# Appendix: Interface density and alloy-limited mobility of a two-dimensional electron gas

**Conventions.** The heterojunction lies at $z=0$, with the GaN channel at $z>0$ and the alloy barrier at $z<0$. Both sides have the same effective mass $m$. One subband is occupied, with sheet density $n$ and a real bound-state envelope $\chi(z)$, normalised by $\int\chi^2dz=1$. The electron potential energy $V(z)$ is taken at the Hartree level. It drops by $\Delta E_c>0$ on crossing from barrier to channel and is smooth elsewhere. The elementary charge is $e>0$, and $\varepsilon=\varepsilon_r\varepsilon_0$ is the channel permittivity. The probability of finding an electron in the barrier is $P=\int_{-\infty}^0\chi^2dz$.

## Problem 1. Force balance at a band step

Show that the step and the smooth part of the potential exert opposite mean forces on a bound electron, and express this through $\chi(0)$.

**Solution.** On each side of the junction the envelope obeys

$$-\frac{\hbar^2}{2m}\chi''+(V-E)\chi=0 .$$

Multiplication by $2\chi'$ gives

$$\frac{d}{dz}\left[-\frac{\hbar^2}{2m}\chi'^2+(V-E)\chi^2\right]=V'\chi^2 .$$

Integrate this over the barrier and over the channel separately, then add. The bracket vanishes at both far ends because the state is bound. At $z=0$ both $\chi$ and, for equal masses, $\chi'$ are continuous, so the kinetic terms cancel. The jump of $V$ remains:

$$\Delta E_c\,\chi(0)^2=\int_{-\infty}^{0}V'\chi^2dz+\int_0^\infty V'\chi^2dz. \tag{1}$$

The left side is the mean force of the step, directed into the channel. The right side is the mean of $V'$, the force directed towards the barrier.

## Problem 2. The mean electrostatic force in the channel

The channel contains no depletion charge, and its electric field vanishes as $z\to\infty$. The electrostatic force in the barrier tail is neglected. Evaluate the right side of (1).

**Solution.** The charge density in the channel is $-en\chi^2$. Gauss's law, integrated inwards from $z=\infty$, gives the field and hence the slope of the potential energy:

$$V'(z)=\frac{e^2n}{\varepsilon}Q(z),\qquad Q(z)=\int_z^\infty\chi(z')^2dz' .$$

Since $Q'=-\chi^2$,

$$\int_0^\infty V'\chi^2dz=-\frac{e^2n}{\varepsilon}\int_0^\infty QQ'\,dz=\frac{e^2n}{2\varepsilon}Q(0)^2 .$$

With $Q(0)=1-P$ and no barrier force, (1) becomes

$$\chi(0)^2=\frac{e^2n}{2\varepsilon\,\Delta E_c}(1-P)^2. \tag{2}$$

The factor $1/2$ expresses that an electron is pulled, on average, by half the field present when the whole sheet lies beyond it. The shape of $\chi$ in the channel has dropped out. To leading order in small $P$,

$$\chi(0)^2=\frac{e^2n}{2\varepsilon\,\Delta E_c}. \tag{3}$$

## Problem 3. Occupation of the barrier

Take the barrier potential as flat and the level as lying $U>0$ below the barrier edge. Find $P$ and the condition under which (3) follows from (2).

**Solution.** In a flat barrier the bound solution is

$$\chi(z)=\chi(0)e^{\kappa z},\qquad \kappa=\frac{\sqrt{2mU}}{\hbar},\qquad z<0,$$

so that $P=\chi(0)^2/(2\kappa)$. Define the leading-order value

$$P_0=\frac{e^2n}{4\varepsilon\,\Delta E_c\,\kappa}.$$

Equation (2) then reads $P=P_0(1-P)^2$, a quadratic equation whose two roots have product 1. The root between 0 and 1 is

$$P=\frac{1+2P_0-\sqrt{1+4P_0}}{2P_0}. \tag{4}$$

As $P_0\to0$, $P/P_0\to1$. Equation (3) is therefore the limit $P_0\ll1$. At finite $P_0$ the relation $P=P_0(1-P)^2$ gives $P<P_0$, so (3) overestimates the interface density within this model.

## Problem 4. Mobility limited by alloy disorder

The barrier is a random alloy with cation fractions $x$ and $1-x$ and volume $\Omega$ per cation. Exchanging one cation species for the other changes the site energy by $\delta V$. Treat each site's deviation from the mean as an unscreened contact potential of strength (energy deviation) $\times\,\Omega$, with independent site occupations, and find the mobility in the Born approximation.

**Solution.** The energy deviation is $(1-x)\delta V$ with probability $x$ and $-x\,\delta V$ with probability $1-x$. Its mean is zero and its variance is

$$x(1-x)^2\delta V^2+(1-x)x^2\delta V^2=x(1-x)\delta V^2 .$$

For in-plane waves normalised on an area $A$, cross terms between different sites average to zero. Replacing the site sum by an integral with site density $1/\Omega$ gives

$$\langle|M|^2\rangle=\frac{x(1-x)\delta V^2\,\Omega}{A}\int_{-\infty}^0\chi^4dz .$$

This does not depend on the scattering angle $\theta$. In the golden rule, the sum over final states is $A\int k'dk'd\theta/(4\pi^2)$ with $k'dk'=m\,dE'/\hbar^2$. Spin is conserved. The weight $1-\cos\theta$ integrates to $2\pi$, so

$$\frac1\tau=\frac{m}{\hbar^3}\,x(1-x)\,\delta V^2\,\Omega\int_{-\infty}^0\chi^4dz .$$

The rate is independent of energy for a parabolic subband, so no thermal average is needed. The exponential tail gives $\int_{-\infty}^0\chi^4dz=\chi(0)^4/(4\kappa)$, and $\mu=e\tau/m$ becomes

$$\mu=\frac{4e\hbar^3\kappa}{m^2x(1-x)\,\delta V^2\,\Omega\,\chi(0)^4}. \tag{5}$$

## Problem 5. The density law

Find how $\mu$ depends on $n$ at fixed alloy composition, band offset and tail decay. Then find the local exponent when $P$ is finite and $\kappa$ may vary with $n$.

**Solution.** Inserting (3) in (5) gives

$$\mu_0=\frac{16\,\hbar^3\kappa\,\varepsilon^2\,\Delta E_c^2}{m^2x(1-x)\,\delta V^2\,\Omega\,e^3}\;\frac1{n^2}. \tag{6}$$

One power of $n$ enters through each factor $\chi(0)^2$, and the scattering rate contains two of them. Hence $\mu_0\propto n^{-2}$ at fixed $\kappa$.

For finite $P$, insert $\chi(0)^2=2\kappa P$ in (5). This gives $\mu\propto1/(\kappa P^2)$, or $\mu=\mu_0(P_0/P)^2$. Let $s=d\ln\kappa/d\ln n$. Since $P_0\propto n/\kappa$, the logarithm of $P=P_0(1-P)^2$ yields

$$\frac{d\ln P}{d\ln n}=\frac{1-P}{1+P}(1-s),$$

and therefore

$$\frac{d\ln\mu}{d\ln n}=\frac{-2(1-P)+(1-3P)s}{1+P}. \tag{7}$$

The exponent tends to $-2+s$ for $P\to0$, and to $-2$ if $\kappa$ is also fixed. For fixed $\kappa$ and finite $P$ it equals $-2(1-P)/(1+P)=-2/\sqrt{1+4P_0}$, which is weaker than the inverse square.

## Problem 6. Application to InAlN/GaN

An In$_x$Al$_{1-x}$N/GaN junction has $x=$ 0.17 and $n=$ 2 × 10¹³ cm$^{-2}$ at 300 K, with the GaN $c$ axis along $z$. Evaluate the interface density and the alloy-limited mobility, and compare with half the electron density at the same $\kappa$.

**Solution.** The static dielectric constant of GaN parallel to $c$ is $\varepsilon_r=$ 10.4 (compiled value, Ioffe Institute). The remaining parameters are assumed:

- band offset $\Delta E_c=$ 1 eV
- depth of the level below the barrier edge $U=$ 0.6 eV
- effective mass $m=$ 0.2 $m_e$ on both sides, with $m_e$ the free-electron mass
- alloy site-energy difference $\delta V=$ 2 eV
- volume per cation $\Omega=$ 0.022 nm$^3$

The mobilities below are therefore those of the model.

The tail decay is $\kappa=$ 1.77 nm$^{-1}$. Equation (3) gives $\chi(0)^2=$ 0.174 nm$^{-1}$, and thus $P_0=$ 0.0490. Equation (4) gives $P=$ 0.0447, which lowers the interface density to 0.159 nm$^{-1}$.

The table compares the leading-order mobility (6) with $\mu=\mu_0(P_0/P)^2$. In both rows $\kappa$ is held fixed, so the comparison isolates the density dependence of $\chi(0)^2$.

| $n$ (cm$^{-2}$) | $P$ | $\mu_0$ (cm$^2$ V$^{-1}$ s$^{-1}$) | $\mu$ (cm$^2$ V$^{-1}$ s$^{-1}$) |
|---|---|---|---|
| 1.00 × 10¹³ | 0.0234 | 1.67 × 10⁵ | 1.83 × 10⁵ |
| 2 × 10¹³ | 0.0447 | 4.16 × 10⁴ | 5.00 × 10⁴ |

Halving the density raises $\mu_0$ by a factor of 4, as the inverse-square law requires. With the barrier occupation retained, the factor is 3.66. The local exponent at the stated density is −1.83, compared with $-2$ in the limit $P_0\to0$.

The step from the leading-order law (6) to $\mu=\mu_0(P_0/P)^2$ is plotted against $n$, with $x=$ 0.17, $\Delta E_c=$ 1 eV, $\kappa=$ 1.77 nm$^{-1}$ and the other parameters listed above held fixed. On logarithmic axes $\mu_0$ is a straight line of slope $-2$. The curve for finite $P$ lies above it and falls less steeply, so the two separate as the density rises.

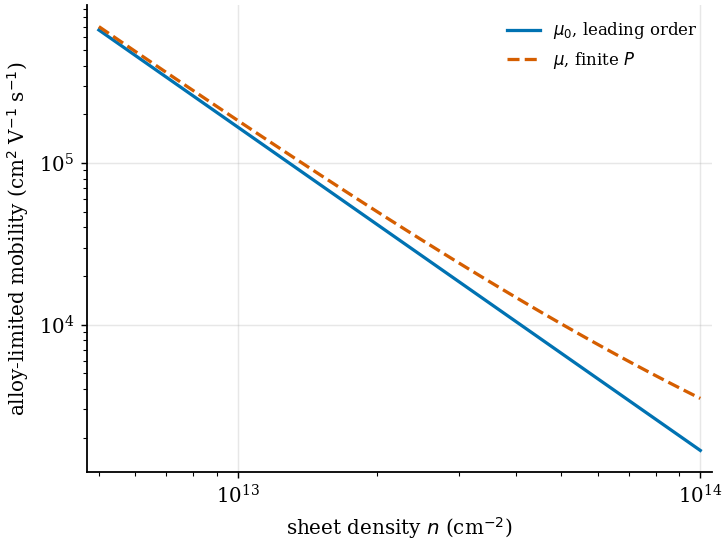

